# Limits and scaling of the Bennett–Chandler reactive flux

## The formula and its premises

**Student:** The reactive-flux method takes a rate constant from trajectories much shorter than the time between reactions. On what premises can such trajectories contain the rate?

**Lecturer:** Take a classical system in canonical equilibrium at temperature $T$, with stationary dynamics and a Cartesian coordinate $q$ of mass $m$ whose velocity is continuous in time. A dividing surface $q=q^\ast$ separates state A ($q<q^\ast$) from state B. With the unit step function $\theta$, put $h_B=\theta(q-q^\ast)$ and $h_A=1-h_B$, and call their equilibrium averages $x_B$ and $x_A$. If we restrict the equilibrium ensemble to A at time zero, the fraction found in B later is

$$C(t)=\frac{\langle h_A(0)\,h_B(t)\rangle}{x_A}.$$

This is Onsager regression for our case: an equilibrium correlation function gives the relaxation of a prepared ensemble. Stationarity lets a time derivative move from the second factor to the first with a change of sign, and $\dot h_A=-\dot q\,\delta(q-q^\ast)$. Hence

$$k(t)\equiv\frac{dC}{dt}=\frac{\langle\dot q(0)\,\delta(q(0)-q^\ast)\,\theta(q(t)-q^\ast)\rangle}{\langle\theta(q^\ast-q)\rangle}.\tag{1}$$

As $t\to0^+$, a trajectory is in B if its initial velocity is positive. The Maxwell distribution gives $\langle\dot q\,\theta(\dot q)\rangle=v_T/\sqrt{2\pi}$, with $v_T=\sqrt{k_BT/m}$. In terms of the potential of mean force $W(q)$, we obtain the rate of transition-state theory,

$$k(0^+)=k_{\rm TST}=\frac{v_T}{\sqrt{2\pi}}\,\frac{e^{-W(q^\ast)/k_BT}}{\int_{-\infty}^{q^\ast}e^{-W/k_BT}\,dq}.\tag{2}$$

Define $\kappa(t)=k(t)/k_{\rm TST}$. Counting all velocities of one sign and none of the other gives the extreme values of (1), so $|\kappa(t)|\le1$.

**Student:** If the system equilibrates, $C(t)$ tends to $x_B$ and $k(t)$ to zero. How can a function that decays to zero have a plateau?

**Lecturer:** That takes a further premise. One relaxation mode, with time constant $\tau_{\rm rxn}$, is much slower than all the others, which decay on the scale $\tau_{\rm mol}$. Then $C(t)=x_B(1-\alpha e^{-t/\tau_{\rm rxn}})+C_{\rm fast}(t)$, with an amplitude $\alpha$. Define $k_{AB}=x_B/\tau_{\rm rxn}$ and $k_{BA}=x_A/\tau_{\rm rxn}$, which obey detailed balance and $1/\tau_{\rm rxn}=k_{AB}+k_{BA}$. Once the fast part has died out,

$$k(t)=\alpha k_{AB}\,e^{-t/\tau_{\rm rxn}}=\alpha k_{AB}\left(1-\frac{t}{\tau_{\rm rxn}}+\dots\right).\tag{3}$$

The condition $C(0)=0$ fixes the amplitude through $k_{\rm fast}=dC_{\rm fast}/dt$:

$$1-\alpha=\frac1{x_B}\int_0^\infty k_{\rm fast}(t)\,dt.\tag{4}$$

Since $|\kappa(t)|\le1$, this is at most of order $k_{\rm TST}\tau_{\rm mol}/x_B$. When that number is small, $\kappa(t)$ has a plateau value $\kappa$, the transmission coefficient, and we reach the Bennett–Chandler formula

$$k_{AB}=\kappa\,k_{\rm TST},\qquad \kappa=\kappa(t)\ \text{ for }\ \tau_{\rm mol}\ll t\ll\tau_{\rm rxn}.\tag{5}$$

## Dimensional analysis

**Student:** Those inequalities contain no numbers. For what system can I work out the corrections?

**Lecturer:** Take a model of a bistable defect in a gate oxide, in which one atom has two equivalent sites at $q=\pm a$. Represent the lattice by a friction rate $\gamma$ and a Gaussian random force $\xi$ of zero mean:

$$W=E\left(1-\frac{q^2}{a^2}\right)^2,\qquad m\ddot q=-W'(q)-m\gamma\dot q+\xi(t),\tag{6}$$

with $\langle\xi(t)\xi(t')\rangle=2m\gamma k_BT\,\delta(t-t')$. The assumed parameters are $m$ = 16 amu, $a$ = 0.05 nm, $E$ = 0.4 eV and $\gamma$ = 30 ps$^{-1}$, and the temperature is 300 K. All the numbers that follow belong to this model.

The seven quantities $m$, $a$, $E$, $k_BT$, $\gamma$, $q^\ast$ and $t$ involve three dimensions, so they form four independent pure numbers. Take the barrier frequency $\omega=\sqrt{|W''(0)|/m}=\sqrt{4E/ma^2}$ and the thermal length $\ell=v_T/\omega$ as units. Then

$$k(t)=\omega\,f(b,g,s,\omega t),\qquad b=\frac{E}{k_BT},\quad g=\frac\gamma\omega,\quad s=\frac{q^\ast}{\ell}.\tag{7}$$

Since $\ell=a/(2\sqrt b)$, the potential in the variable $z=q/\ell$ is

$$\frac{W}{k_BT}=b-\frac{z^2}{2}+\frac{z^4}{16b}.\tag{8}$$

The model has $\omega$ = 62.1 ps$^{-1}$, $\ell$ = 6.36 pm, $b$ = 15.5 and $g$ = 0.483.

## High and low barriers

**Student:** Dimensional analysis allows any function of $b$. Where does the Arrhenius form come from, and what corrects it?

**Lecturer:** Write $k_0$ for $k_{\rm TST}$ at $s=0$. Equation (2) becomes

$$\frac{k_0}{\omega}=\frac{e^{-b}}{2\sqrt{2\pi b}\,J(b)},\qquad J(b)=\int_0^\infty e^{-b(1-u^2)^2}du.$$

For large $b$, substitute $y=u^2-1$ and expand the Jacobian as $\tfrac12(1+y)^{-1/2}=\tfrac12(1-y/2+3y^2/8-\dots)$. Under the Gaussian weight $e^{-by^2}$ the odd term drops out and $y^2$ averages to $1/(2b)$. Therefore

$$k_0=\frac{\omega}{\sqrt2\,\pi}\,e^{-b}\left(1-\frac{3}{16b}+\dots\right).\tag{9}$$

The prefactor is the well frequency $\sqrt2\,\omega$ divided by $2\pi$.

For small $b$, substitute $u=b^{-1/4}w$, so that $e^bJ=b^{-1/4}\int_0^\infty e^{-w^4+2\sqrt b\,w^2}dw$. Expansion in $\sqrt b$ gives

$$k_0=\sqrt{\frac2\pi}\,\frac{\omega\,b^{-1/4}}{\Gamma(1/4)}\left(1-\frac{2\,\Gamma(3/4)}{\Gamma(1/4)}\sqrt b+\dots\right).\tag{10}$$

The exponential factor that makes crossings rare has disappeared here. The two expansions, in $1/b$ and in $\sqrt b$, cross over at $b$ of order one.

For the model, the integral gives $k_0$ = 2.63 × 10⁶ s$^{-1}$. The leading term of (9) gives 2.67 × 10⁶ s$^{-1}$, and the correction $3/(16b)$ amounts to 1.2 percent.

## Short times, long times and friction

**Student:** Friction appears nowhere in $k_0$. Can you obtain its effect from (1) without running trajectories?

**Lecturer:** Yes, on two further premises. First, $b\gg1$ and $s^4\ll16b$, so that we drop the quartic term of (8) near the surface. Second, a trajectory that has left the barrier region settles in the well it enters.

The equation of motion is now linear. With initial position $q^\ast$ and initial velocity $v$, its solution is

$$q(t)=q^\ast\chi(t)+v\,G(t)+\frac1m\int_0^tG(t-t')\,\xi(t')\,dt',$$

$$G=\frac{e^{\lambda t}-e^{-\mu t}}{\lambda+\mu},\qquad \chi=\dot G+\gamma G=\frac{\mu e^{\lambda t}+\lambda e^{-\mu t}}{\lambda+\mu}.$$

Here $\lambda>0$ and $-\mu$ are the roots of $r^2+\gamma r=\omega^2$. It follows that $\mu=\lambda+\gamma$, $\lambda\mu=\omega^2$ and $\dot\chi=\omega^2G$.

With $v$ Maxwellian, $Y=q(t)-q^\ast$ is Gaussian. Its mean is $q^\ast(\chi-1)$, its covariance with $v$ is $v_T^2G$, and its variance is

$$v_T^2\left(G^2+2\gamma\int_0^tG^2\,dt'\right)=\ell^2(\chi^2-1).$$

The two sides agree because both vanish at $t=0$ and both have the derivative $2v_T^2G\chi$. Gaussian integration by parts turns $\langle v\,\theta(Y)\rangle$ into the covariance times the probability density of $Y$ at zero. Dividing by $v_T/\sqrt{2\pi}$, we get

$$\kappa(t)=\frac{\omega G}{\sqrt{\chi^2-1}}\,\exp\left(-\frac{s^2}{2}\,\frac{\chi-1}{\chi+1}\right).\tag{11}$$

**Student:** At $t=0$ the prefactor is zero over zero. Does it start at one, as (2) demands?

**Lecturer:** At short times $G=t(1-\gamma t/2+\dots)$ and $\chi^2-1=\omega^2t^2(1-\gamma t/3+\dots)$, so

$$\kappa(t)=1-\frac{\gamma t}{3}+O(t^2).$$

A displaced surface enters one order later, through the factor $1-s^2\omega^2t^2/8$.

At long times $\chi$ grows without bound and $\omega G/\chi\to\omega/\mu=\lambda/\omega$. The plateau for $s=0$ is therefore the Kramers factor

$$\kappa_0=\frac\lambda\omega=\sqrt{1+\frac{g^2}{4}}-\frac g2\simeq\begin{cases}1-g/2+g^2/8,&g\ll1,\\ 1/g-1/g^3,&g\gg1.\end{cases}\tag{12}$$

The leading terms, $1$ and $1/g$, meet at the crossover $g=1$.

To first order in each of the two decaying exponentials, the approach to this plateau is

$$\frac{\kappa(t)}{\kappa_0}\simeq1+\tfrac12(1+\kappa_0^2)^2e^{-2\lambda t}-(1+\kappa_0^2)\,e^{-(\lambda+\mu)t}.\tag{13}$$

We can thus take $\tau_{\rm mol}=1/\lambda$. The model has $\kappa_0$ = 0.787 and $\tau_{\rm mol}$ = 20.4 fs.

**Student:** Strong friction erases the velocity within $1/\gamma$. Why does the plateau not arrive sooner as $\gamma$ grows?

**Lecturer:** The particle must still leave the barrier top, and for $g\gg1$ that takes $1/\lambda\simeq\gamma/\omega^2$. In the interval $1/\gamma\ll t\ll1/\lambda$ we have $G\simeq1/\gamma$ and $\chi^2-1\simeq2\lambda t$. Equation (11) at $s=0$ then gives

$$\kappa(t)\simeq\frac1{\sqrt{2\gamma t}}.$$

This power law joins the initial value near $t=1/\gamma$ to the plateau $1/g$ near $t=1/\lambda$. The ratio of those two times is $g^2$.

## Moving the dividing surface

**Student:** The position of the surface is my choice, yet (11) contains $s$ even at long times. How can the rate be independent of it?

**Lecturer:** The plateau of (11) is $\kappa_0e^{-s^2/2}$. With its denominator held fixed, (2) gives $k_{\rm TST}=k_0e^{s^2/2}$. Their product is free of $s$, and at finite times

$$k(t)=k_0\,\frac{\omega G}{\sqrt{\chi^2-1}}\,\exp\left(\frac{s^2}{\chi+1}\right)\longrightarrow\kappa_0k_0.\tag{14}$$

For $|s|\ll1$, the two factors change by the opposite relative amounts $\pm s^2/2$. Beyond the crossover at $|s|$ of order one, a rate of transition-state theory that is exponentially too large is compensated by an exponentially small transmission coefficient.

The displacement also delays the plateau. At long times the exponential in (14) becomes $1+s^2(1+\kappa_0^2)e^{-\lambda t}$, which decays more slowly than either term in (13). For large $|s|$ the waiting time grows as $\lambda^{-1}\ln s^2$.

Take $s$ = 2, a displacement of 12.7 pm, where the dropped quartic term of (8) is 0.065. On the parabolic barrier $k_{\rm TST}$ rises by a factor of 7.39, and $\kappa$ falls to 0.107.

**Student:** But you held the denominator fixed and set $\alpha=1$. Both depend on the surface.

**Lecturer:** They do, and they supply the corrections. The time $\tau_{\rm rxn}$ belongs to the dynamics and does not contain $q^\ast$. By (3), the plateau $\alpha x_B/\tau_{\rm rxn}$ therefore depends on the surface through $x_B$ and $\alpha$.

Moving the surface transfers the population between $0$ and $q^\ast$ from B to A. By (2) and (8), the transferred fraction of either state is

$$\sqrt{2\pi}\,\frac{k_0}{\omega}\int_0^se^{z^2/2}\,dz.$$

For $\alpha$, insert $k_{\rm fast}=k(t)-\kappa_0k_0$ and $x_B=1/2$ into (4). The substitution $\chi=\cosh\eta$ gives $d\eta=\omega^2G\,dt/\sqrt{\chi^2-1}$, and $\eta-\lambda t$ tends to $\ln[2/(1+\kappa_0^2)]$. Hence

$$1-\alpha=\frac{2k_0}{\omega}\left[\ln\frac{2}{1+\kappa_0^2}+\int_0^\infty\left(e^{s^2/(1+\cosh\eta)}-1\right)d\eta\right].$$

Both corrections carry the factor $k_0/\omega$, which is proportional to $e^{-b}$. For $|s|$ of order one or less, the plateau is independent of the surface up to terms of that order. At $s$ = 2 the transferred fraction is 5.0 × 10⁻⁷ and $1-\alpha$ is 7.8 × 10⁻⁷. At $s=0$, $1-\alpha$ is 1.8 × 10⁻⁸.

## Weak friction

**Student:** Equation (12) gives $\kappa_0\to1$ as $\gamma\to0$. Yet without friction a particle that crosses the barrier keeps its energy, turns at the outer wall and crosses back.

**Lecturer:** That violates our premise of settling, which therefore bounds $g$ from below. To first order in $\gamma$, the energy lost on a round trip through one well is $\gamma\oint m\dot q\,dq$. At the barrier energy the orbit runs from $0$ to $\sqrt2\,a$ and back, so the loss in units of $k_BT$ is

$$\Delta=\frac{2\gamma}{k_BT}\int_0^{\sqrt2a}\sqrt{2m(E-W)}\,dq=\frac{16}{3}\,gb.$$

For $b\gg1$ and $g\ll1$, the energy change per round trip is Gaussian, with mean $-\Delta\,k_BT$ and variance $2\Delta\,(k_BT)^2$. Under these conditions the Mel'nikov–Meshkov formula gives the transmission coefficient for two equal wells, with $s=0$:

$$\kappa_w=\frac{\Upsilon(\Delta)^2}{\Upsilon(2\Delta)},\qquad \ln\Upsilon(\Delta)=\frac1\pi\int_0^\infty\frac{\ln\left(1-e^{-\Delta(y^2+1/4)}\right)}{y^2+1/4}\,dy.\tag{15}$$

Put $X=\Delta(y^2+1/4)$. For large $\Delta$, replace $\ln(1-e^{-X})$ by $-e^{-X}$. The integral becomes $-\operatorname{erfc}(\sqrt\Delta/2)$, so

$$\kappa_w\simeq1-2\operatorname{erfc}(\sqrt\Delta/2).$$

The effect of returning trajectories thus falls exponentially with $\Delta$.

For small $\Delta$, split the logarithm into $\ln X+\ln[(1-e^{-X})/X]$. The first part contributes $\ln\Delta$ to $\ln\Upsilon$. After the rescaling $y=w/\sqrt\Delta$, the second contributes $-c\sqrt\Delta$ at leading order, where

$$c=-\frac1\pi\int_0^\infty\frac{dw}{w^2}\,\ln\frac{1-e^{-w^2}}{w^2}$$

has the value 0.824. Then

$$\kappa_w\simeq\frac\Delta2\left[1-(2-\sqrt2)\,c\sqrt\Delta\right].\tag{16}$$

The rate vanishes as $\gamma\to0$, as your argument requires. Since $\Delta\propto\gamma$, (16) shows that it does so in proportion to $\gamma$.

**Student:** Then the transmission coefficient is small at both ends. Is there any range left in which it is near one?

**Lecturer:** The leading terms $\Delta/2$ and $1$ meet at $\Delta=2$, that is, at $g=3/(8b)$. The coefficient is near one for $3/(8b)\ll g\ll1$, and the ratio of these two limits grows in proportion to $b$. In the model the lower crossover is at $g$ = 0.0242. Its own friction lies between the two crossovers, with $\Delta$ = 39.8, so we use (12) for it.

To see how the two crossovers bound this range, we plot (15) and (12) against $g$ at $b$ = 15.5 and $s=0$, together with the leading terms $\Delta/2$, $1$ and $1/g$. Each formula tends to one where the other falls off, so on either side the lower of the two applies. The transmission coefficient rises in proportion to $g$ at weak friction, comes closest to one between $g=3/(8b)$ and $g=1$, and falls as $1/g$ at strong friction.

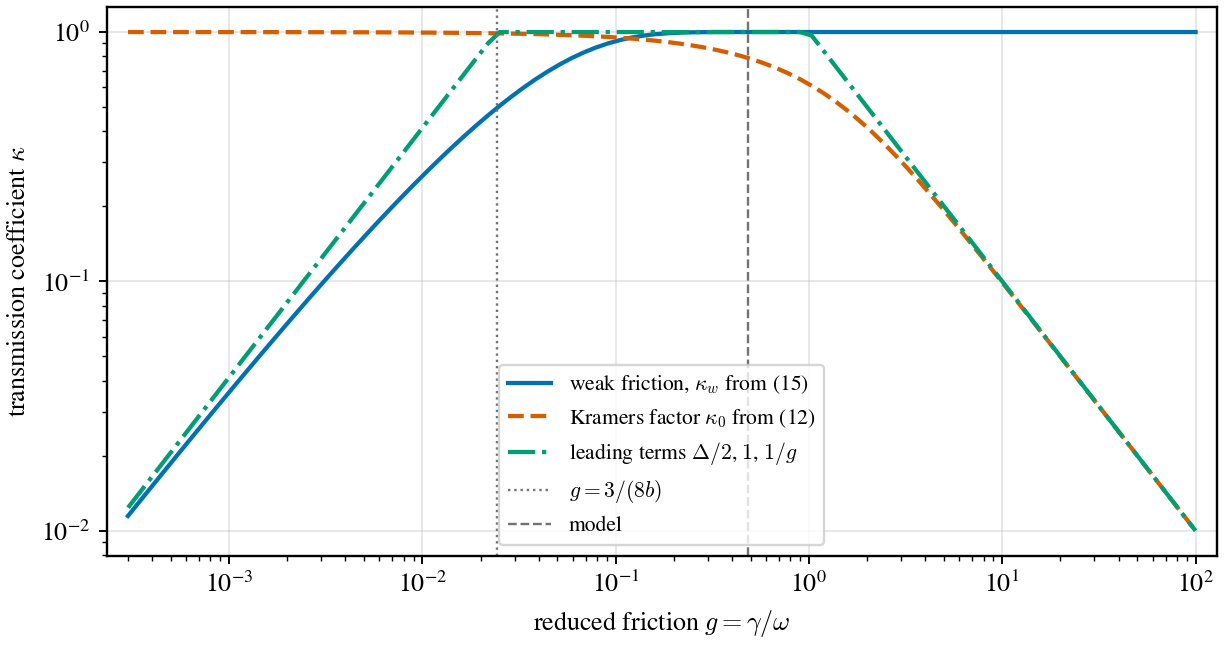

The table adds two further assumed frictions at the same barrier and temperature. Each rate is $k_0$ times the value of the full formula.

| Regime | $g$ | Full formula | Expansion | $k_{AB}$ in s$^{-1}$ |
|---|---|---|---|---|
| $\Delta\ll1$, from (15) and (16) | 0.001 | 0.0359 | 0.0355 | 9.45 × 10⁴ |
| $\Delta\gg1$ and $g<1$, from (12) | 0.483 | 0.7873 | 0.7877 | 2.07 × 10⁶ |
| $g\gg1$, from (12) | 10 | 0.09902 | 0.09900 | 2.61 × 10⁵ |

The three regimes also differ in their dependence on mass. At fixed $E$, $a$, $T$ and friction coefficient $m\gamma$, both $\omega$ and $g$ scale as $m^{-1/2}$. The leading rates are proportional to $g\omega$, $\omega$ and $\omega/g$, so they scale as $m^{-1}$, $m^{-1/2}$ and $m^0$ respectively.

## Width and cost of the plateau

**Student:** With a slow approach at one end and a decay at the other, how much plateau remains?

**Lecturer:** Keep $\Delta\gg1$ and choose a relative tolerance $\varepsilon$ = 0.01. The plateau begins at the time $t_1$ when (14) has come within $\varepsilon$ of its limit. By (3), it ends at $t_2\simeq\varepsilon\tau_{\rm rxn}$, where $\tau_{\rm rxn}=1/(2\kappa_0k_0)$ for equal wells.

The model has $\tau_{\rm rxn}$ = 241 ns and $t_2$ = 2.41 ns. Solving (14) gives $t_1$ = 46.3 fs at $s=0$ and 132 fs at $s$ = 2.

**Student:** Short trajectories save nothing if I need too many of them. How does their number scale?

**Lecturer:** Launch $n$ independent trajectories from $s=0$, half in each direction, with speeds drawn from the flux weight $|v|e^{-v^2/2v_T^2}$. If $p_+$ and $p_-$ are the probabilities of ending in B for the two directions, (1) gives $\kappa_0=p_+-p_-$. By symmetry $p_\pm=(1\pm\kappa_0)/2$.

The two binomial variances add up to $(1-\kappa_0^2)/n$. A relative standard error $\varepsilon$ therefore requires

$$n=\frac{1-\kappa_0^2}{\kappa_0^2\,\varepsilon^2}.$$

For the model this is 6100 trajectories, with a total duration $nt_1$ of 0.28 ns. At strong friction $n$ grows as $g^2$ and $t_1$ as $g$, so the total duration grows as $g^3$.

**Student:** Since $t_1$ grows with friction, can strong friction close the window altogether?

**Lecturer:** The end of the window moves by the same factor. For $g\gg1$ and $s=0$, (13) reduces to $1+\tfrac12e^{-2\lambda t}$, so

$$t_1\simeq\frac{1}{2\lambda}\ln\frac1{2\varepsilon},\qquad t_2\simeq\frac{\varepsilon\,\omega}{2\lambda k_0}.$$

The friction cancels in the ratio, and the leading term of (9) gives

$$\frac{t_2}{t_1}\simeq\frac{\sqrt2\,\pi\,\varepsilon\,e^{b}}{\ln(1/2\varepsilon)}.$$

In this limit the barrier height and the tolerance decide whether a plateau exists. At leading order the window closes at

$$b_c=\ln\frac{\ln(1/2\varepsilon)}{\sqrt2\,\pi\,\varepsilon}.$$

For our tolerance $b_c$ = 4.5, which for the assumed barrier corresponds to 1000 K. Above $b_c$, each further $k_BT$ of barrier height multiplies $t_2/t_1$ by $e$.